\section{Flux in a spherical-cap cavity: limits and scaling}

\subsection*{Model and dimensional analysis}

A cavity is the part of a sphere of radius $R$ that lies below a flat surface. The missing cap holds a fraction $f$ of the sphere's area, $0<f<1$. The gas above supplies particles isotropically, delivering a flux $\Gamma_0$ to the flat surface. Transport is steady and collisionless, the geometry is fixed, and there is no surface diffusion. At each impact a particle sticks with a constant probability $s$, $0<s\le1$, or is re-emitted by the cosine law.

The wall area is $S_w=4\pi R^2(1-f)$ and the depth is $2R(1-f)$. The opening has diameter $4R\sqrt{f(1-f)}$ and area $fS_w$. The aspect ratio, depth over opening diameter, is
\begin{equation}
A=\frac12\sqrt{\frac{1-f}{f}} .
\end{equation}
Since $R$ is the single length in the problem, no dimensionless group contains it. The incident wall flux $\Gamma$, divided by $\Gamma_0$, is a function of $f$, $s$ and angular position.

A chord of length $r$ meets both inward normals at $\cos\theta=\cos\theta'=r/2R$, so the view-factor kernel is constant:
\begin{equation}
\frac{\cos\theta\cos\theta'}{\pi r^2}=\frac{1}{4\pi R^2}.
\end{equation}
Every ray entering the opening crosses the missing cap, which therefore acts as a cosine emitter of flux $\Gamma_0$ and gives each wall point a direct flux $f\Gamma_0$. The radiosity equation becomes
\begin{equation}
\Gamma(\mathbf r)=f\Gamma_0+\frac{1-s}{4\pi R^2}\int_{\mathrm{wall}}\Gamma\,dS' .
\end{equation}
Its right side is independent of $\mathbf r$, so $\Gamma$ is uniform. With $q=(1-s)(1-f)$, the probability that one wall impact is followed by another,
\begin{equation}\label{eq:cap-g}
g\equiv\frac{\Gamma}{\Gamma_0}=\frac{f}{1-q}=\frac{f}{f+s(1-f)}=\frac{1}{1+x},
\qquad x=\frac{s(1-f)}{f}=4sA^2 .
\end{equation}
The two parameters thus collapse into one group $x$. The fraction of entering particles that is captured is
\begin{equation}
s_{\mathrm{eff}}=\frac{s\Gamma S_w}{\Gamma_0 fS_w}=\frac{s}{f+s(1-f)} .
\end{equation}

\subsection*{Limits and crossover}

Expanding Eq.~\eqref{eq:cap-g} at each end of each parameter, with the other held fixed, gives
\begin{align}
s\to0:&\quad g=1-s\,\frac{1-f}{f}+O(s^2),\\
s\to1:&\quad g=f\left[1+(1-s)(1-f)+O\big((1-s)^2\big)\right],\\
f\to0:&\quad g=\frac{f}{s}\left[1-f\,\frac{1-s}{s}+O(f^2)\right],\\
f\to1:&\quad g=1-s(1-f)-s(1-s)(1-f)^2+O\big((1-f)^3\big).
\end{align}
At weak sticking the wall receives the open-surface flux, and $s_{\mathrm{eff}}\simeq s/f$ is enhanced by the ratio of wall to opening area. At strong sticking the direct flux dominates, corrected by a single re-emission. A narrow opening limits the supply: $s_{\mathrm{eff}}\simeq1-f(1-s)/s$, so the capture approaches completeness. A shallow dish recovers the flat surface.

In terms of $x$, the reaction-limited regime has $g=1-x+O(x^2)$ and the supply-limited regime has $g=x^{-1}-x^{-2}+O(x^{-3})$. The asymptotes $1$ and $1/x$ overestimate $g$ by the relative amounts $x$ and $1/x$. They cross at $x=1$, where $g=1/2$ and
\begin{equation}
f_c=\frac{s}{1+s},\qquad A_c=\frac{1}{2\sqrt s}.
\end{equation}
At fixed geometry the crossover is $s_c=f/(1-f)$, which lies in the allowed range of $s$ if $f\le1/2$. The limits $s\to0$ and $f\to0$ do not commute: along the path $f=\lambda s$, $g$ tends to $\lambda/(1+\lambda)$.

The exact flux ratio $g=1/(1+x)$ is compared in the figure with its asymptotes, $1$ in the reaction-limited regime $x<1$ and $1/x$ in the supply-limited regime $x>1$. Every combination of $s$ and $f$ falls on the same exact curve. On the logarithmic axes the gap is widest at the crossover, where the asymptotes give twice the exact flux, and it closes symmetrically on either side.

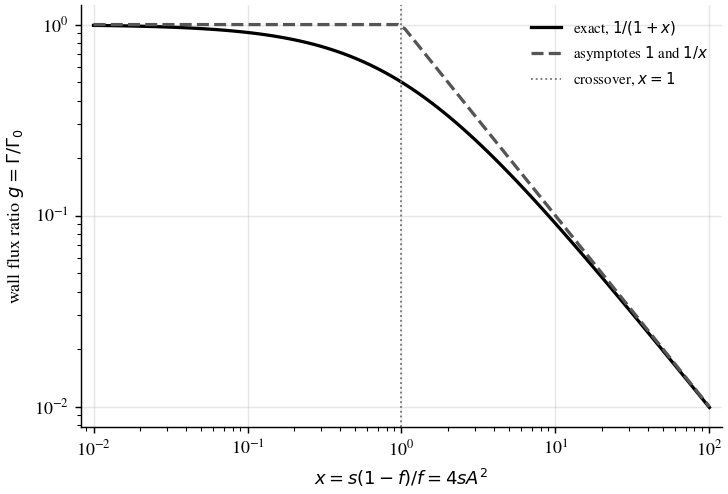

\subsection*{Scaling of solver errors}

Let $s<1$. A triangulated solver replaces the kernel by view factors $F_{ij}\ge0$ between facets. Taking the direct flux on each facet as $f\Gamma_0$, it solves
\begin{equation}
g_i=f+(1-s)\sum_jF_{ij}\,g_j .
\end{equation}
If every row of $F$ sums to $1-f$, then $n$ Jacobi sweeps started from $g_i=f$ give
\begin{equation}
g^{(n)}=f\sum_{k=0}^{n}q^k=g\,(1-q^{n+1}).
\end{equation}
A relative tolerance $\tau$ therefore requires
\begin{equation}
n=\left\lceil\frac{\ln\tau}{\ln(1-s)+\ln(1-f)}\right\rceil-1
\end{equation}
sweeps. Sticking and escape contribute equally to convergence at $f=s$. When both are small, $n\simeq\ln(1/\tau)/(s+f)$; for $f\ll s$ the count saturates at a value set by $s$.

Now let faceting and quadrature leave the row sums anywhere between $(1-f)(1-\epsilon)$ and $(1-f)(1+\epsilon)$, with $0\le\epsilon<1$ and $q(1+\epsilon)<1$. Because $F_{ij}\ge0$, term $k$ of the iteration series lies between $fq^k(1-\epsilon)^k$ and $fq^k(1+\epsilon)^k$. Summing both bounds gives, for the converged solution,
\begin{equation}
-\frac{K\epsilon}{1+K\epsilon}\le\frac{g_i-g}{g}\le\frac{K\epsilon}{1-K\epsilon},
\qquad K=\frac{q}{1-q}.
\end{equation}
A uniform row-sum error attains the bound of its sign. The tolerance is guaranteed for $\epsilon\le\epsilon_{\max}=\tau/[K(1+\tau)]$. The amplification factor is $K=q+O(q^2)$ in a shallow dish and
\begin{equation}
K=\frac{1-s}{s}\left[1-\frac{f}{s}+O(f^2)\right]
\end{equation}
behind a narrow opening.

\subsection*{Benchmark values}

For $s=0.1$ the crossover lies at $f_c=0.0909$, or $A_c=1.58$. The table applies a tolerance $\tau=0.001$ separately to truncation and to row-sum error.

\begin{center}
\begin{tabular}{cccccccc}
\hline
$f$ & $A$ & $x$ & $g$ & $s_{\mathrm{eff}}$ & $n$ & $K$ & $\epsilon_{\max}$ (\%)\\
\hline
0.01 & 4.97 & 9.90 & 0.09174 & 0.917 & 59 & 8.17 & 0.0122\\
0.1 & 1.50 & 0.900 & 0.5263 & 0.526 & 32 & 4.26 & 0.0234\\
0.5 & 0.500 & 0.100 & 0.9091 & 0.182 & 8 & 0.818 & 0.122\\
0.9 & 0.167 & 0.0111 & 0.9890 & 0.110 & 2 & 0.0989 & 1.01\\
\hline
\end{tabular}
\end{center}

The first row is supply-limited, the second lies near the crossover, and the last two are reaction-limited. The hemisphere, $f=1/2$, has $K<1$ and attenuates a small uniform row-sum error, whereas the cavity with $f=0.01$ amplifies it by a factor of 8.17. As $f\to0$ at this sticking probability, $K$ rises to 9.0 and the sweep count saturates at 65.